## Dielectric susceptibility of a gas of linear rigid rotors

A molecule is modelled as a linear rigid rotor without electronic angular momentum, carrying a permanent dipole moment $\mu$ along its axis. In a static, uniform field $F$ along $z$ its Hamiltonian is

$$H=B\hat{\mathbf J}^2-\mu F\cos\theta , \tag{1}$$

where $\theta$ is the angle between dipole and field and $\hat{\mathbf J}$ is the angular momentum in units of $\hbar$. The rotational constant $B$ is an energy, related to the wavenumber $\tilde B$ by $B=hc\tilde B$. At $F=0$ the eigenfunctions are the spherical harmonics $Y_{JM}$, with energies $E_J=BJ(J+1)$ and $M=-J,\dots,J$. The two ends of the molecule are different, so every $J=0,1,2,\dots$ occurs, and the nuclear-spin degeneracy is a common factor that cancels from averages.

The gas is ideal, obeys Boltzmann statistics and is in thermal equilibrium in the field. Each molecule feels the macroscopic field $F$. In SI units, with number density $N$ and $\mu_z=\mu\cos\theta$, the orientational polarizability and susceptibility are defined by

$$\alpha_{\rm or}=\lim_{F\to0}\frac{\langle\mu_z\rangle}{F},\qquad \chi_{\rm or}=\frac{N\alpha_{\rm or}}{\varepsilon_0}. \tag{2}$$

The rotor of Eq. (1) cannot be deformed, so these quantities contain no electronic or vibrational part.

### Problem 1. Matrix elements of the dipole

Find the matrix elements of $\cos\theta$ between rotor states. Sum their squares over $M$ for two adjacent levels.

**Solution.** For $M\ge0$ write $Y_{JM}=A_{JM}P_J^M(x)e^{iM\phi}$, with $x=\cos\theta$ and

$$A_{JM}^2=\frac{2J+1}{4\pi}\,\frac{(J-M)!}{(J+M)!},\qquad A_{JM}>0 .$$

The associated Legendre functions obey the recurrence

$$(2J+1)\,xP_J^M=(J-M+1)P_{J+1}^M+(J+M)P_{J-1}^M .$$

Thus $\cos\theta$ conserves $M$ and changes $J$ by $\pm1$. The coefficient of $Y_{J+1,M}$ in $\cos\theta\,Y_{JM}$ is

$$\frac{J-M+1}{2J+1}\,\frac{A_{JM}}{A_{J+1,M}}=\sqrt{\frac{(J+1)^2-M^2}{(2J+1)(2J+3)}} .$$

The coefficient of $Y_{J-1,M}$ follows because $\cos\theta$ is Hermitian, and negative $M$ follows from $Y_{J,-M}=(-1)^MY_{JM}^*$. Hence

$$\cos\theta\,Y_{JM}=c_{J+1,M}Y_{J+1,M}+c_{JM}Y_{J-1,M},\qquad c_{JM}^2=\frac{J^2-M^2}{4J^2-1}. \tag{3}$$

The last term is absent for $J=|M|$, where $c_{JM}=0$. With $\sum_{M=-J}^{J}M^2=J(J+1)(2J+1)/3$, the squared elements connecting the levels $J-1$ and $J$ add up to

$$\sum_{M=-J}^{J}c_{JM}^2=\frac{J^2-J(J+1)/3}{2J-1}=\frac J3 . \tag{4}$$

Since $c_{J,\pm J}=0$, the same sum results when $M$ is restricted to $|M|\le J-1$.

### Problem 2. Stark shifts

For $\mu F\ll B$, find the energy of the state $(J,M)$ to second order in $F$. Define the polarizability of the state by $E_{JM}=E_J-\tfrac12\alpha_{JM}F^2+O(F^4)$, and evaluate it for $J=0$ and $J=1$.

**Solution.** The Hamiltonian separates into blocks of fixed $M$. Within a block the levels $J=|M|,|M|+1,\dots$ are nondegenerate, so nondegenerate perturbation theory applies. Inversion of the molecular axis leaves $\hat{\mathbf J}^2$ unchanged and reverses $\cos\theta$. The energies are therefore even in $F$, and the odd orders vanish.

By Eq. (3) the state couples to the level $J+1$, which lies higher by $2B(J+1)$, and to the level $J-1$, which lies lower by $2BJ$. The second-order shift is

$$E^{(2)}_{JM}=\mu^2F^2\left[-\frac{c_{J+1,M}^2}{2B(J+1)}+\frac{c_{JM}^2}{2BJ}\right],$$

so that

$$\alpha_{JM}=\frac{\mu^2}{B}\left[\frac{c_{J+1,M}^2}{J+1}-\frac{c_{JM}^2}{J}\right]\qquad(J\ge1). \tag{5}$$

The ground state has no level beneath it, and the second term is missing. With $c_{10}^2=1/3$,

$$\alpha_{00}=\frac{\mu^2}{3B}. \tag{6}$$

For $J\ge1$ put the two fractions of Eq. (5) over the denominator $J(J+1)(2J-1)(2J+1)(2J+3)$. The numerator becomes

$$[(J+1)^2-M^2]J(2J-1)-(J^2-M^2)(J+1)(2J+3)=(2J+1)[3M^2-J(J+1)],$$

which gives

$$\alpha_{JM}=\frac{\mu^2}{B}\,\frac{3M^2-J(J+1)}{J(J+1)(2J-1)(2J+3)}\qquad(J\ge1). \tag{7}$$

In particular $\alpha_{10}=-\mu^2/5B$ and $\alpha_{1,\pm1}=\mu^2/10B$. By the Hellmann–Feynman theorem, the mean dipole of a state is $-\partial E_{JM}/\partial F=\alpha_{JM}F$ to first order in $F$. The state $(1,0)$ thus acquires a mean dipole opposed to the field, and the states $(1,\pm1)$ acquire one along it.

### Problem 3. A sum rule

Show that the second-order shifts of every level with $J>0$ add up to zero, and identify the terms that cancel.

**Solution.** The numerator of Eq. (7) sums to

$$3\sum_{M=-J}^{J}M^2-(2J+1)J(J+1)=0 .$$

To see which terms cancel, sum Eq. (5) instead, using Eq. (4) for each part:

$$\sum_{M=-J}^{J}\alpha_{JM}=\frac{\mu^2}{B}\left[\frac{(J+1)/3}{J+1}-\frac{J/3}{J}\right]=0\qquad(J\ge1).$$

The summed squared coupling between adjacent levels and their energy gap are both proportional to the upper quantum number. Each adjacent pair therefore lowers the summed energy of its lower level by $\mu^2F^2/6B$ and raises that of its upper level by the same amount, independently of $J$. A level with $J\ge1$ belongs to two pairs, once as the upper and once as the lower member, and the two shifts cancel. The level $J=0$ belongs to one pair and keeps its shift. Together with Eq. (6),

$$\sum_{M=-J}^{J}\alpha_{JM}=\frac{\mu^2}{3B}\,\delta_{J0}. \tag{8}$$

### Problem 4. The thermal average

(a) Find $\alpha_{\rm or}$ and $\chi_{\rm or}$ at temperature $T$, in terms of $y=B/kT$, where $k$ is Boltzmann's constant.

(b) Rewrite $\alpha_{\rm or}$ as a sum over pairs of adjacent levels, and find the share of each pair.

**Solution.** (a) Let $Z=\mathrm{Tr}\,e^{-H/kT}$. Since $\partial H/\partial F=-\mu_z$, the mean dipole is $\langle\mu_z\rangle=kT\,\partial\ln Z/\partial F$. Expanding each Boltzmann factor in the Stark shift gives

$$Z=q_{\rm rot}+\frac{F^2}{2kT}\sum_{J=0}^{\infty}e^{-yJ(J+1)}\sum_{M=-J}^{J}\alpha_{JM}+O(F^4),$$

where the field-free partition function is

$$q_{\rm rot}=\sum_{J=0}^{\infty}(2J+1)\,e^{-yJ(J+1)}. \tag{9}$$

Differentiating $\ln Z$ and using Eq. (2),

$$\alpha_{\rm or}=\sum_{J,M}p_J\,\alpha_{JM},\qquad p_J=\frac{e^{-yJ(J+1)}}{q_{\rm rot}} . \tag{10}$$

Here $p_J$ is the field-free probability of one state of the level $J$. It does not depend on $M$, so the sum rule (8) removes every term with $J>0$:

$$\boxed{\;\alpha_{\rm or}=\frac{\mu^2}{3B\,q_{\rm rot}},\qquad \chi_{\rm or}=\frac{N\mu^2}{3\varepsilon_0B\,q_{\rm rot}}\;} \tag{11}$$

The polarizability of the gas, per molecule, is that of the ground state multiplied by the fraction $1/q_{\rm rot}$ of molecules in that state. Equation (11) holds at every $T>0$ for an ideal Boltzmann gas of rigid rotors in the limit $F\to0$.

(b) Insert Eqs. (5) and (6) into Eq. (10) and collect the terms containing $c_{J+1,M}^2$. They come from the level $J$ with weight $p_J$ and from the level $J+1$ with weight $-p_{J+1}$. By Eq. (4),

$$\alpha_{\rm or}=\frac{\mu^2}{B}\sum_{J=0}^\infty\frac{p_J-p_{J+1}}{J+1}\sum_{M=-J}^{J}c_{J+1,M}^2=\frac{\mu^2}{3B}\sum_{J=0}^\infty(p_J-p_{J+1}).$$

The sum telescopes to $p_0=1/q_{\rm rot}$, in agreement with Eq. (11). The pair $(J,J+1)$ supplies the positive share

$$w_J=e^{-yJ(J+1)}-e^{-y(J+1)(J+2)},\qquad\sum_{J=0}^{\infty} w_J=1 . \tag{12}$$

Grouped by levels, the whole response belongs to $J=0$. Grouped by pairs, the same response is spread over the thermally populated part of the ladder.

### Problem 5. Low and high temperatures

Find the behaviour of $\alpha_{\rm or}$ for $y\gg1$ and for $y\ll1$, and compare it with that of a classical dipole.

**Solution.** Each term of Eq. (9) with $J>0$ grows with $T$, so $\alpha_{\rm or}$ rises monotonically on cooling. For $y\gg1$ we have $q_{\rm rot}=1+3e^{-2y}+O(e^{-6y})$, and

$$\alpha_{\rm or}=\frac{\mu^2}{3B}\left[1-3e^{-2y}+O(e^{-4y})\right]. \tag{13}$$

The polarizability saturates at $\alpha_{00}=\mu^2/3B$ as $T\to0$.

For $y\ll1$ apply the Euler–Maclaurin formula to $f(x)=(2x+1)e^{-yx(x+1)}$, which vanishes at infinity together with its derivatives:

$$q_{\rm rot}\sim\int_0^\infty f\,dx+\frac{f(0)}2-\frac{f'(0)}{12}+\frac{f'''(0)}{720}-\frac{f^{(5)}(0)}{30240}+\cdots$$

The substitution $u=x(x+1)$ gives $1/y$ for the integral. The boundary values are

$$f(0)=1,\quad f'(0)=2-y,\quad f'''(0)=-12y+12y^2-y^3,\quad f^{(5)}(0)=120y^2+O(y^3).$$

The coefficient of $y^n$ in $f$ is a polynomial in $x$ of degree $2n+1$, so the seventh and higher derivatives at $x=0$ are $O(y^3)$. Collecting powers gives the asymptotic expansion

$$y\,q_{\rm rot}=1+\frac y3+\frac{y^2}{15}+\frac{4y^3}{315}+O(y^4).$$

Now $Bq_{\rm rot}=kT\,yq_{\rm rot}$. In the reciprocal of the series, the coefficient of $y^2$ is $\tfrac19-\tfrac1{15}=\tfrac2{45}$, and that of $y^3$ is $-\tfrac1{27}+\tfrac2{45}-\tfrac4{315}=-\tfrac1{189}$. Equation (11) becomes

$$\alpha_{\rm or}=\frac{\mu^2}{3kT}\left[1-\frac y3+\frac{2y^2}{45}-\frac{y^3}{189}+O(y^4)\right]. \tag{14}$$

For a classical rotor, integration over the momenta leaves the orientational weight $e^{a\cos\theta}$ per unit solid angle, with $a=\mu F/kT$. Its average over the sphere is $\sinh a/a$. Hence $\langle\mu_z\rangle=\mu(\coth a-1/a)$, which behaves as $\mu a/3$ for $a\to0$ and gives the Langevin–Debye law

$$\alpha_{\rm cl}=\frac{\mu^2}{3kT}.$$

This is the leading term of Eq. (14). In the quantum calculation the factor $1/T$ arises from the ground-state population, $1/q_{\rm rot}\to B/kT$, and the factor $B$ cancels the one in $\alpha_{00}$. The classical law diverges as $T\to0$, whereas Eq. (13) stays finite.

### Problem 6. A model of carbon monoxide at 80 K

Model CO as a rigid rotor with the assumed parameters $\tilde B$ = 1.92 cm⁻¹ and $\mu$ = 0.11 D. For the ideal gas at 80 K and a pressure $P$ = 1000 Pa, find $\alpha_{\rm or}$, its deviation from the classical value, and $\chi_{\rm or}$. Then follow the polarizability of the model rotor to lower temperatures.

**Solution.** All numbers below belong to this model. The rotational temperature is $B/k$ = 2.76 K, so $y$ = 0.03453. The weak-field premise of Problem 2 reads $F\ll B/\mu$, with $B/\mu$ = 1.04 × 10⁸ V/m.

Direct summation of Eq. (9) gives $q_{\rm rot}$ = 29.30, so the ground state holds 3.41 % of the molecules. Its polarizability is $\alpha_{00}$ = 1.18 × 10⁻³⁹ C m²/V. Equation (11) then gives

$\alpha_{\rm or}$ = 4.016 × 10⁻⁴¹ C m²/V,

or, as a polarizability volume, $\alpha_{\rm or}/4\pi\varepsilon_0$ = 0.361 Å³.

The classical value is $\alpha_{\rm cl}$ = 4.063 × 10⁻⁴¹ C m²/V. The ratio $\alpha_{\rm or}/\alpha_{\rm cl}=1/(yq_{\rm rot})$ is 0.98854, so quantization lowers the polarizability by 1.146 %. The first correction in Eq. (14), $y/3$, amounts to 1.151 %. The three-term bracket $1-y/3+2y^2/45$ exceeds the directly summed ratio by 2.2 × 10⁻⁷, which matches the next term, $y^3/189$ = 2.2 × 10⁻⁷.

In the grouping of Eq. (12), the pair $(0,1)$ supplies 6.67 % of the response and the pair $(3,4)$ supplies 15.9 %.

The number density is $N=P/kT$ = 9.05 × 10²³ m⁻³, and the orientational susceptibility is

$\chi_{\rm or}$ = 4.11 × 10⁻⁶.

Summing Eq. (9) at lower temperatures gives the following values.

| $T$ (K) | $y$ | $q_{\rm rot}$ | $\alpha_{\rm or}/\alpha_{00}$ | $\alpha_{\rm or}/\alpha_{\rm cl}$ | $1-y/3+2y^2/45$ |
|---|---|---|---|---|---|
| 80 | 0.0345 | 29.30 | 0.0341 | 0.9885 | 0.9885 |
| 10 | 0.276 | 3.973 | 0.252 | 0.9112 | 0.9113 |
| 3 | 0.921 | 1.496 | 0.669 | 0.7261 | 0.7307 |
| 1 | 2.76 | 1.012 | 0.988 | 0.3577 | 0.4183 |

At 1 K the rotor has reached 98.8 % of its saturation value $\mu^2/3B$. At 80 K it has 98.9 % of the classical value $\mu^2/3kT$, and in the sum over levels this entire response comes from the 3.41 % of molecules with $J=0$.

The polarizability $\alpha_{\rm or}$, in units of $\alpha_{00}=\mu^2/3B$, is plotted against temperature for the model rotor with $\tilde B$ = 1.92 cm⁻¹, together with the classical law and the first three terms of Eq. (14). Well above $B/k$ = 2.76 K the three curves merge and fall as $1/T$. The series follows the full sum down to about $B/k$; on further cooling both approximations overshoot, while the full result levels off at $\alpha_{00}$ as the molecules collect in $J=0$.

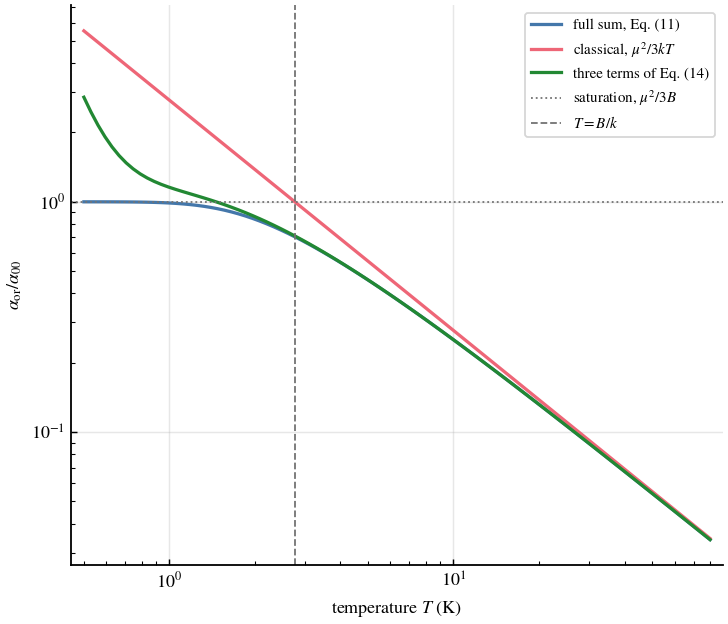

